# The Breit factor in the hyperfine splitting of $ns$ levels

A nuclear magnetic moment splits each $ns$ level of a one-electron ion in two. We derive this splitting from the Dirac equation and write it as the nonrelativistic result times a factor $A$, the Breit factor. At each **Predict** prompt, work out your answer before reading on.

## 1. Premises and conventions

We use SI units and measure angular momenta in units of $\hbar$. The fine-structure constant is $\alpha=\mu_0e^2c/(4\pi\hbar)$, and the nuclear magneton is $\mu_N=e\hbar/(2m_p)$, with $m_p$ the proton mass.

1. The nucleus is a fixed point charge $Ze$ with spin $I\ge 1/2$ and a point magnetic dipole $\boldsymbol\mu=\mu\,\mathbf I/I$.
2. The electron, of mass $m$ and charge $-e$, obeys the Dirac equation in the static fields of this nucleus. The radiation field is left out.
3. The Coulomb field is kept to all orders, and the dipole field to first order.
4. The coupling $\zeta=Z\alpha$ lies in the range $0<\zeta<\sqrt3/2$.

The unperturbed Hamiltonian is

$$H_0=c\,\boldsymbol\alpha\cdot\mathbf p+\beta mc^2-\frac{\zeta\hbar c}{r},\qquad 
\boldsymbol\alpha=\begin{pmatrix}0&\boldsymbol\sigma\\ \boldsymbol\sigma&0\end{pmatrix},\qquad 
\beta=\begin{pmatrix}1&0\\0&-1\end{pmatrix},$$

where $\boldsymbol\sigma$ stands for the Pauli matrices. Its bound states with electron angular momentum $j=1/2$ and principal quantum number $n$ have energies $E=\varepsilon mc^2$, rest energy included, given by the Sommerfeld fine-structure formula:

$$\varepsilon=\frac{\nu}{N},\qquad \nu=n-1+\gamma,\qquad N=\sqrt{\nu^2+\zeta^2},\qquad \gamma=\sqrt{1-\zeta^2}.\tag{1}$$

## 2. The radial equations

Put $x=r/\lambda$ with $\lambda=\hbar/(mc)$, and let $\hat{\mathbf r}$ be the radial unit vector. Write an $ns$ state as

$$\psi_\chi=\frac{1}{\sqrt{4\pi\lambda^3}\,x}\begin{pmatrix}g(x)\,\chi\\ i f(x)\,\boldsymbol\sigma\cdot\hat{\mathbf r}\,\chi\end{pmatrix},\qquad \int_0^\infty(g^2+f^2)\,dx=1.\tag{2}$$

Here $g$ and $f$ are real and $\chi$ is a constant unit spinor. Since $\boldsymbol\sigma\cdot\hat{\mathbf r}$ is invariant under rotations, the angular momentum $\mathbf j$ acts on $\psi_\chi$ as $\boldsymbol\sigma/2$ acts on $\chi$.

For any radial function $u(r)$,

$$\boldsymbol\sigma\cdot\nabla\,(u\chi)=\frac{du}{dr}\,\boldsymbol\sigma\cdot\hat{\mathbf r}\,\chi,\qquad 
\boldsymbol\sigma\cdot\nabla\,(u\,\boldsymbol\sigma\cdot\hat{\mathbf r}\,\chi)=\left(\frac{du}{dr}+\frac{2u}{r}\right)\chi.$$

With these identities the lower and upper halves of $H_0\psi=E\psi$ become

$$g'-\frac gx=-\left(\varepsilon+1+\frac\zeta x\right)f,\qquad 
f'+\frac fx=\left(\varepsilon-1+\frac\zeta x\right)g,\tag{3}$$

where a prime means $d/dx$.

## 3. The magnetic perturbation

The dipole has the vector potential $\mathbf a=(\mu_0/4\pi)\,\boldsymbol\mu\times\hat{\mathbf r}/r^2$. Minimal coupling for the charge $-e$ replaces $\mathbf p$ by $\mathbf p+e\mathbf a$, which adds

$$H_1=ec\,\boldsymbol\alpha\cdot\mathbf a=\frac{\mu_0ec}{4\pi}\,\frac{\boldsymbol\mu\cdot(\hat{\mathbf r}\times\boldsymbol\alpha)}{r^2}.$$

Both $\hat{\mathbf r}$ and $\boldsymbol\alpha$ change sign under parity, so $H_1$ is even. For $n\ge2$ it therefore does not mix $ns$ with the degenerate level $np_{1/2}$, whose parity is opposite. First-order theory then requires the matrix of $H_1$ among the products of the states (2) with the nuclear spin states.

> **Predict.** Which of $g^2$, $f^2$ and $gf$ appears in this matrix?

The product $gf$ appears, because $\boldsymbol\alpha$ connects upper with lower components. For two spinors $\chi_1$ and $\chi_2$, the two cross terms carry opposite factors of $i$ and form a commutator:

$$\psi_{\chi_1}^\dagger(\hat{\mathbf r}\times\boldsymbol\alpha)\psi_{\chi_2}
=\frac{gf}{4\pi\lambda^3x^2}\;\chi_1^\dagger\, i\,[\hat{\mathbf r}\times\boldsymbol\sigma,\ \boldsymbol\sigma\cdot\hat{\mathbf r}]\,\chi_2 .$$

The Pauli rule $[\boldsymbol\sigma\cdot\mathbf b,\boldsymbol\sigma\cdot\mathbf d]=2i\,\boldsymbol\sigma\cdot(\mathbf b\times\mathbf d)$ gives

$$i\,[\hat{\mathbf r}\times\boldsymbol\sigma,\ \boldsymbol\sigma\cdot\hat{\mathbf r}]=2\left(\boldsymbol\sigma-\hat{\mathbf r}\,(\boldsymbol\sigma\cdot\hat{\mathbf r})\right).$$

The average of $\hat r_k\hat r_l$ over directions is $\delta_{kl}/3$, so this expression averages to $\tfrac43\boldsymbol\sigma$, which acts as $\tfrac83\mathbf j$. Within the level, $H_1$ thus reduces to

$$H_{\rm eff}=\frac83\,\frac{\mu_0ec}{4\pi\lambda^2}\,\frac{\mu}{I}\,\mathcal R\;\mathbf I\cdot\mathbf j,\qquad 
\mathcal R=\int_0^\infty\frac{gf}{x^2}\,dx.\tag{4}$$

## 4. The splitting and the definition of $A$

> **Predict.** What are the eigenvalues of $\mathbf I\cdot\mathbf j$, and how far apart are they?

With the total angular momentum $\mathbf F=\mathbf I+\mathbf j$, we have $\mathbf I\cdot\mathbf j=\tfrac12[F(F+1)-I(I+1)-\tfrac34]$. This equals $I/2$ for $F=I+\tfrac12$ and $-(I+1)/2$ for $F=I-\tfrac12$. The difference is $(2I+1)/2$.

The definitions of $\alpha$, $\mu_N$ and $\lambda$ give

$$\frac{\mu_0ec\,\mu_N}{4\pi\lambda^2}=\frac\alpha2\,\frac{m}{m_p}\,mc^2 .$$

Define $\Delta E$ as the energy of $F=I+\tfrac12$ minus that of $F=I-\tfrac12$. Then (4) yields

$$\Delta E=\frac43\,\alpha\,\frac{\mu}{\mu_N}\,\frac{m}{m_p}\,\frac{2I+1}{2I}\,mc^2\,\mathcal R.\tag{5}$$

> **Predict.** The integral $\mathcal R$ runs over all radii. How can its nonrelativistic limit depend on the density at the nucleus?

The integrand becomes a total derivative. For small $\zeta$, at atomic distances $x\sim1/\zeta$, the bracket in the first of equations (3) tends to 2. With $u=g/x$, that equation gives $f=-xu'/2$, and $u$ becomes the Schrödinger radial function, for which $u(0)^2=4\zeta^3/n^3$. Hence

$$\mathcal R\to-\frac12\int_0^\infty uu'\,dx=\frac{u(0)^2}{4}=\frac{\zeta^3}{n^3}.$$

Inserted in (5), this is Fermi's contact splitting. The Breit factor is defined as the ratio of the Dirac splitting to it:

$$A=\frac{n^3\mathcal R}{\zeta^3}.\tag{6}$$

## 5. Convergence at the origin

> **Predict.** Where is the bound $\zeta<\sqrt3/2$ needed?

Insert $g\simeq g_0x^s$ and $f\simeq f_0x^s$ in (3). The most singular terms give $(s-1)g_0=-\zeta f_0$ and $(s+1)f_0=\zeta g_0$, so $s^2=1-\zeta^2$. The states with the energies (1) belong to the root $s=\gamma$.

The integrand of $\mathcal R$ therefore behaves as $x^{2\gamma-2}$. The integral converges for $\gamma>1/2$, which is premise 4.

## 6. Relations among radial moments

Equations (3) determine $\mathcal R$ through the three bilinear combinations

$$P=g^2+f^2,\qquad Q=g^2-f^2,\qquad W=2gf.$$

Differentiate each and eliminate $g'$ and $f'$ with (3):

$$P'=\frac{2Q}{x}-2W,\qquad 
Q'=\frac{2P}{x}-2\left(\varepsilon+\frac\zeta x\right)W,\qquad 
W'=2\left(\varepsilon+\frac\zeta x\right)Q-2P.\tag{7}$$

Define the moments $P_k=\int_0^\infty Px^{-k}\,dx$, and likewise $Q_k$ and $W_k$. Normalisation means $P_0=1$, and our target is $\mathcal R=W_2/2$.

> **Predict.** What is $\int_0^\infty P'x^{-k}\,dx$ for $k=0$ and $k=1$?

Integration by parts gives $kP_{k+1}$. The boundary term vanishes at infinity because the bound state decays exponentially. At the origin it behaves as $x^{2\gamma-k}$ and vanishes because $\gamma>1/2$. The same argument holds for $Q$ and $W$.

Integrating (7) with $k=0$ gives

$$Q_1=W_0,\qquad P_1=\varepsilon W_0+\zeta W_1,\qquad \varepsilon Q_0+\zeta Q_1=1.$$

Eliminating $W_0$ leaves

$$\zeta W_1=P_1-\varepsilon Q_1,\qquad \zeta Q_1=1-\varepsilon Q_0.\tag{8}$$

With $k=1$ we obtain

$$\begin{aligned}
P_2&=2Q_2-2W_1,\\
Q_2&=2P_2-2\varepsilon W_1-2\zeta W_2,\\
W_2&=2\varepsilon Q_1+2\zeta Q_2-2P_1.
\end{aligned}\tag{9}$$

> **Predict.** Use (8) in the last line of (9). How is $W_2$ related to $P_2$?

The last line becomes $W_2=2\zeta(Q_2-W_1)$, and comparison with the first line shows that $W_2=\zeta P_2$. Insert this and $Q_2=P_2/2+W_1$ in the middle line:

$$\left(\tfrac32-2\zeta^2\right)P_2=(1+2\varepsilon)W_1.$$

Since $3-4\zeta^2=4\gamma^2-1$ and $\mathcal R=\zeta P_2/2$,

$$\mathcal R=\frac{\zeta\,(1+2\varepsilon)}{4\gamma^2-1}\,W_1.\tag{10}$$

## 7. The remaining moments

By (8), $W_1$ follows from $Q_0=\langle\beta\rangle$ and $P_1=\langle1/x\rangle$.

> **Predict.** How can these two expectation values be obtained from the energy (1)?

Use the Hellmann–Feynman theorem: for a normalised eigenstate, the derivative of the energy with respect to a parameter is the expectation value of the derivative of the Hamiltonian.

At fixed $\zeta$, we have $\partial H_0/\partial m=\beta c^2$ and $\partial E/\partial m=\varepsilon c^2$, so $Q_0=\varepsilon$. With $1-\varepsilon^2=\zeta^2/N^2$, the second relation in (8) gives

$$Q_1=\frac{\zeta}{N^2}.$$

At fixed $m$, we have $\partial H_0/\partial\zeta=-mc^2/x$, so $P_1=-d\varepsilon/d\zeta$. Differentiating (1) with $d\nu/d\zeta=-\zeta/\gamma$ gives

$$P_1=\frac{\zeta\nu}{N^3}+\frac{\zeta^3}{\gamma N^3}.$$

The first term equals $\varepsilon Q_1$ and cancels in (8), which leaves

$$W_1=\frac{\zeta^2}{\gamma N^3}.\tag{11}$$

## 8. The result

Insert (11) in (10), put $\varepsilon=\nu/N$, and use (5) and (6). Under premises 1 to 4,

$$\boxed{\;\Delta E(ns)=\frac43\,\alpha\,(Z\alpha)^3\,\frac{\mu}{\mu_N}\,\frac{m}{m_p}\,\frac{2I+1}{2I}\,mc^2\,\frac{A(ns)}{n^3}\;}\tag{12}$$

with

$$\boxed{\;A(ns)=\frac{n^3\,(2\nu+N)}{N^4\,\gamma\,(4\gamma^2-1)}\;}\tag{13}$$

The factor is positive, so for $\mu>0$ the level $F=I+\tfrac12$ is the upper one.

> **Predict.** Reduce (13) for $n=1$ and $n=2$.

For $1s$, $\nu=\gamma$ and $N=1$, and the factor $2\gamma+1$ cancels. For $2s$, $\nu=1+\gamma$ and $N^2=2(1+\gamma)$. Thus

$$A(1s)=\frac{1}{\gamma(2\gamma-1)},\qquad 
A(2s)=\frac{2\left[2(1+\gamma)+\sqrt{2(1+\gamma)}\right]}{(1+\gamma)^2\,\gamma\,(4\gamma^2-1)}.\tag{14}$$

To expand in $\zeta$, write (13) as a product of four factors that each tend to 1:

$$A=\frac{n^3}{N^3}\cdot\frac{1+2\varepsilon}{3}\cdot\frac1\gamma\cdot\frac{3}{4\gamma^2-1}.$$

Through order $\zeta^2$, equation (1) gives $\gamma\simeq1-\zeta^2/2$, $N^2\simeq n^2-(n-1)\zeta^2$ and $\varepsilon\simeq1-\zeta^2/(2n^2)$. The four factors contribute, in order,

$$A=1+\left[\frac{3(n-1)}{2n^2}-\frac{1}{3n^2}+\frac12+\frac43\right]\zeta^2+O(\zeta^4).$$

This confirms the Fermi limit $A\to1$, and in particular

$$A(1s)=1+\tfrac32(Z\alpha)^2+O\big((Z\alpha)^4\big),\qquad 
A(2s)=1+\tfrac{17}{8}(Z\alpha)^2+O\big((Z\alpha)^4\big).\tag{15}$$

## 9. Illustration: a point-nucleus model of $^{209}\mathrm{Bi}^{82+}$

Take $Z$ = 83, an assumed nuclear spin $I$ = 4.5 and an assumed round moment $\mu/\mu_N$ = 4. The results below are those of this model. The coupling is $\zeta$ = 0.6057, which satisfies premise 4, and $\gamma$ = 0.7957.

> **Predict.** Without the Breit factor, the $2s$ splitting is 0.125 times the $1s$ splitting. Does the factor raise or lower this ratio?

| Quantity | $1s$ | $2s$ |
|---|---|---|
| Fermi splitting, (12) with $A=1$, in eV | 2.67 | 0.334 |
| $A$ through order $(Z\alpha)^2$, from (15) | 1.550 | 1.780 |
| $A$ from (14) | 2.125 | 2.790 |
| $\Delta E$ from (12), in eV | 5.68 | 0.933 |

The Breit factor more than doubles both splittings between $F=5$ and $F=4$, and the truncated series (15) falls short of (14) for both levels. Since $A(2s)$ exceeds $A(1s)$, the ratio of the splittings rises above 0.125. The assumed $\mu$ and $I$ cancel in this ratio, which is $\Delta E(2s)/\Delta E(1s)=[A(2s)/A(1s)]/2^3$ = 0.1641.

The nuclear charge number $Z$ alone fixes $A$ for a given level, and the plot compares the point-nucleus factors (14) with the truncated series (15) as $Z$ varies, on a logarithmic scale and with bismuth marked at $Z$ = 83. All four curves start from the Fermi limit $A=1$, and the series follow the exact factors for light nuclei. For heavy nuclei the exact factors rise far above the series, with $A(2s)$ above $A(1s)$, and they grow without bound as $Z\alpha$ approaches the limit $\sqrt3/2$ of premise 4, beyond the right edge of the plot.

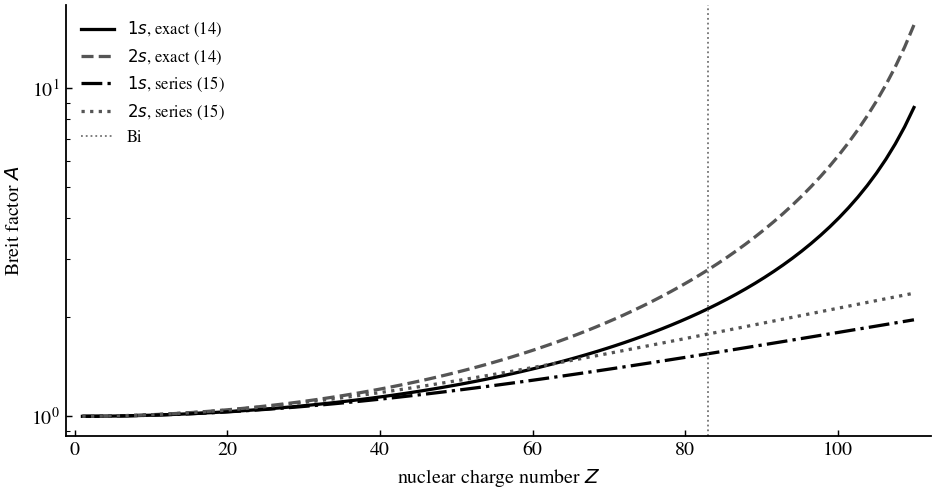

